# Appendix: Response of stacking-fault retrogrowth to a chlorine-enhanced loss rate

## A.1 Question

A stacking fault in silicon grows during oxidation by capturing self-interstitials and shrinks by a loss process of constant rate. Chlorine in the oxidizing gas is modelled as an increase of this loss rate. How do the maximum fault length, the time at which it is reached and the time of disappearance respond when

1. chlorine is present from the start,
2. the growth coefficient is then raised as well,
3. the chlorine is admitted late, or
4. the growth term decays more steeply?

## A.2 Model and reference case

Let $L(t)$ be the fault length after an oxidation time $t$, with $L(0)=0$. While the fault exists,

$$\frac{dL}{dt}=Kt^{-m}-R,\qquad K=G\tau^m,\qquad 0<m<1,$$

with $K,R>0$. The reference time is $\tau$ = 1000 s, and $G$ is the growth term at $t=\tau$. This notation gives $G$ the unit of a rate for every $m$. Integration gives

$$L(t)=\frac{K}{1-m}t^{1-m}-Rt.$$

The integral converges at $t=0$ because $m<1$. The growth term falls steadily, so $dL/dt$ changes sign once, from positive to negative, at

$$t_m=\left(\frac KR\right)^{1/m}=\tau\left(\frac GR\right)^{1/m}.$$

Substituting $Kt_m^{-m}=R$ into $L(t_m)$ gives

$$L_{\max}=Rt_m\left(\frac1{1-m}-1\right)=\frac{m}{1-m}Rt_m.$$

Setting $L(t_0)=0$ with $t_0>0$ gives $Kt_0^{-m}=(1-m)R$, hence

$$t_0=t_m(1-m)^{-1/m}.$$

From $t_0$ onward the fault is absent.

The chlorine-free reference has the assumed values $G$ = 0.6 nm/s, $R_d$ = 0.3 nm/s and $m$ = 0.4. With chlorine the loss rate is $R_c=rR_d$, with an assumed factor $r$ = 1.25. The subscripts $d$ and $c$ denote the cases without chlorine and with chlorine from the start. All numerical results below belong to this model.

## A.3 Change 1: chlorine from the start

**Reasoning.** The growth term is unchanged but meets a higher loss rate, so the balance comes earlier. At each time while both faults exist, the fault with chlorine is shorter by $(r-1)R_dt$. Its maximum is therefore lower and its disappearance earlier.

The size follows from the balance $Kt_m^{-m}=R$. The growth term must now equal a rate $r$ times as large. Since it varies as $t^{-m}$, the time must shrink by $r^{-1/m}$, which is a stronger change than $1/r$. The maximum length varies as $Rt_m$, so the larger $R$ offsets part of the shorter time.

**Calculation.**

$$\frac{t_{m,c}}{t_{m,d}}=\frac{t_{0,c}}{t_{0,d}}=r^{-1/m},\qquad
\frac{L_{\max,c}}{L_{\max,d}}=r^{-(1-m)/m}.$$

Both times are multiplied by 0.572, and the maximum length by 0.716. The maximum falls from 1130 nm to 810 nm.

## A.4 Change 2: a larger growth coefficient with chlorine present

Keep $R_c$ and multiply $G$ by $s=r^{1-m}$, which is 1.14.

**Reasoning.** A larger growth term postpones the balance and lengthens the fault at every time. All three quantities therefore rise above their values in change 1. At fixed loss rate, each is proportional to $G^{1/m}$.

The chosen factor restores the chlorine-free maximum length, because $s^{1/m}=r^{(1-m)/m}$ cancels the reduction found in change 1. It does not restore the times. Equal values of $L_{\max}$ require equal products $Rt_m$, so a loss rate $r$ times as large must go with a time $r$ times as short.

**Calculation.** With a prime for the new case,

$$t_m'=\tau\left(\frac{sG}{rR_d}\right)^{1/m}
=t_{m,d}\,r^{-1},\qquad L_{\max}'=L_{\max,d}.$$

The ratio $t_0/t_m$ depends on $m$ alone, so $t_0'=t_{0,d}/r$ as well. The maximum is again 1130 nm, but it is reached at 4530 s instead of 5660 s. Equal maximum lengths therefore do not imply equal loss rates.

## A.5 Change 3: chlorine admitted late

Return to the original $G$. The loss rate is $R_d$ until $t_s$ = 4000 s and $R_c$ afterwards.

**Reasoning.** The switch lies between the two balance times, $t_{m,c}<t_s<t_{m,d}$. Just before it, the growth term exceeds $R_d$ and the fault grows. Just after it, the growth term is below $R_c$ and the fault shrinks. The maximum therefore sits at the switch, as a kink at which $dL/dt$ jumps through zero.

Compared with chlorine from the start, the fault has been spared the loss $(R_c-R_d)t_s$. It is longer by this amount at $t_{0,c}$, which lies after the switch, and so it survives longer. Let $\Delta$ be the extra survival time. From $t_{0,c}$ onward the net shrinkage rate is $R_c-Kt^{-m}$. It starts at $mR_c$, because $Kt_{0,c}^{-m}=(1-m)R_c$, then rises, but stays below $R_c$. Dividing the spared length by these two rates gives

$$\left(1-\frac1r\right)t_s<\Delta<\frac1m\left(1-\frac1r\right)t_s.$$

The bounds are 800 s and 2000 s.

**Calculation.** The maximum is

$$L(t_s)=\frac{K}{1-m}t_s^{1-m}-R_dt_s,$$

or 1100 nm. For $t\ge t_s$,

$$L(t)=\frac{K}{1-m}t^{1-m}-R_ct+(R_c-R_d)t_s.$$

The numerical zero of this expression is at 1.35 × 10⁴ s. Hence $\Delta$ = 1910 s, between the two bounds.

## A.6 Change 4: a steeper decay of the growth term

With chlorine from the start, raise $m$ from 0.4 to 0.5, keeping $G$, $\tau$ and $R_c$ fixed. Thus $K=G\tau^m$ changes with $m$, while the growth term at $\tau$ does not.

**Reasoning.** The old and new growth terms cross at $\tau$. Before $\tau$ the steeper law gives more growth, and after it less. Since $G>R_c$, the balance lies after $\tau$ and moves to an earlier time. The maximum length is subject to two opposing effects: more growth before $\tau$ and less after it. Its sign requires the derivative.

**Calculation.** Let $\rho=G/R_c$, which is 1.60. Then

$$\frac{d\ln L_{\max}}{dm}=\frac1{m^2}\left[\frac m{1-m}-\ln\rho\right].$$

At the initial $m$ the first term in brackets is 0.667 and the second is 0.470. The first term increases with $m$, so the bracket stays positive throughout the change and the maximum length rises.

For the disappearance time,

$$\frac{d\ln t_0}{dm}=\frac1{m^2}\left[\frac m{1-m}+\ln(1-m)-\ln\rho\right].$$

The sum of the first two terms increases with $m$. At the final $m$ it is 0.307, still below $\ln\rho$. The bracket is therefore negative throughout, and the fault disappears earlier. It becomes longer at its maximum, yet has a shorter life.

## A.7 Summary of responses

| Case | Time of maximum (s) | Maximum length (nm) | Disappearance time (s) |
|---|---:|---:|---:|
| No chlorine | 5660 | 1130 | 2.03 × 10⁴ |
| 1. Chlorine from the start | 3240 | 810 | 1.16 × 10⁴ |
| 2. Chlorine, growth coefficient raised | 4530 | 1130 | 1.62 × 10⁴ |
| 3. Chlorine admitted late | 4000 | 1100 | 1.35 × 10⁴ |
| 4. Chlorine, steeper decay | 2560 | 960 | 10240 |

Changes 2 to 4 each raise the maximum length above that of change 1. The disappearance time rises in changes 2 and 3 but falls in change 4.

The chlorine-free fault and that of change 2 reach the same maximum length at different times, while late admission produces a kink at 4000 s. The steeper decay gives a higher maximum than change 1 but an earlier disappearance. The curves show $L(t)$ for the five cases in the table, with $\tau$ = 1000 s, $R_d$ = 0.3 nm/s and $r$ = 1.25 throughout, $G$ = 0.6 nm/s except in change 2, where it is multiplied by $s$, and $m$ = 0.4 except in change 4, where it is 0.5.

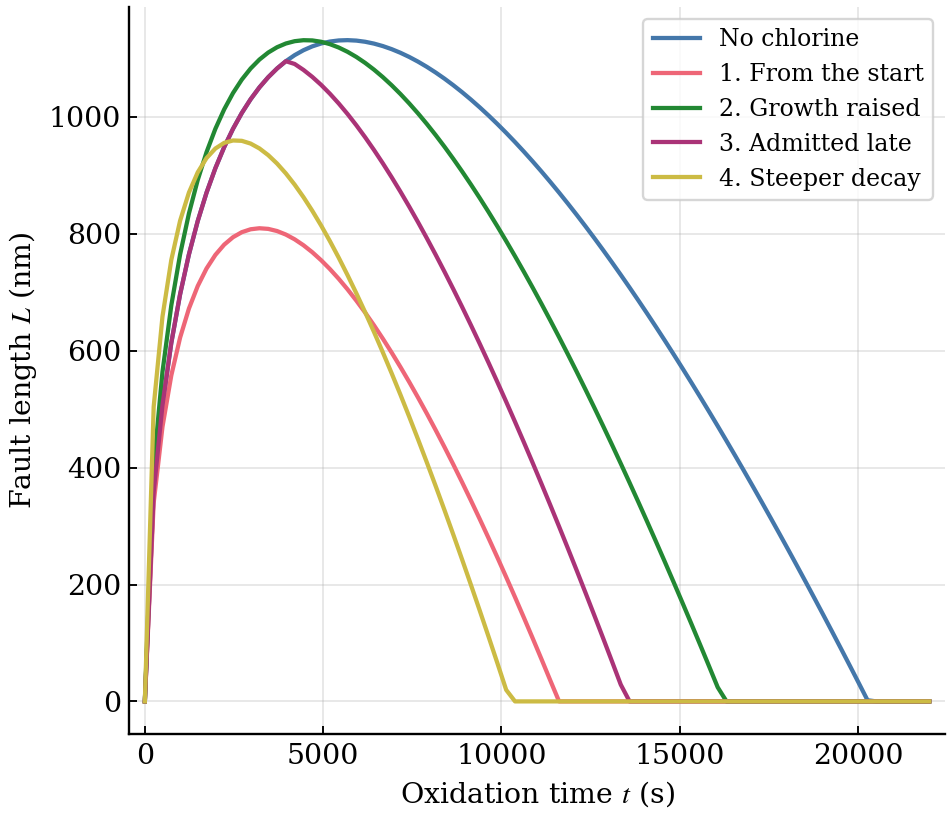

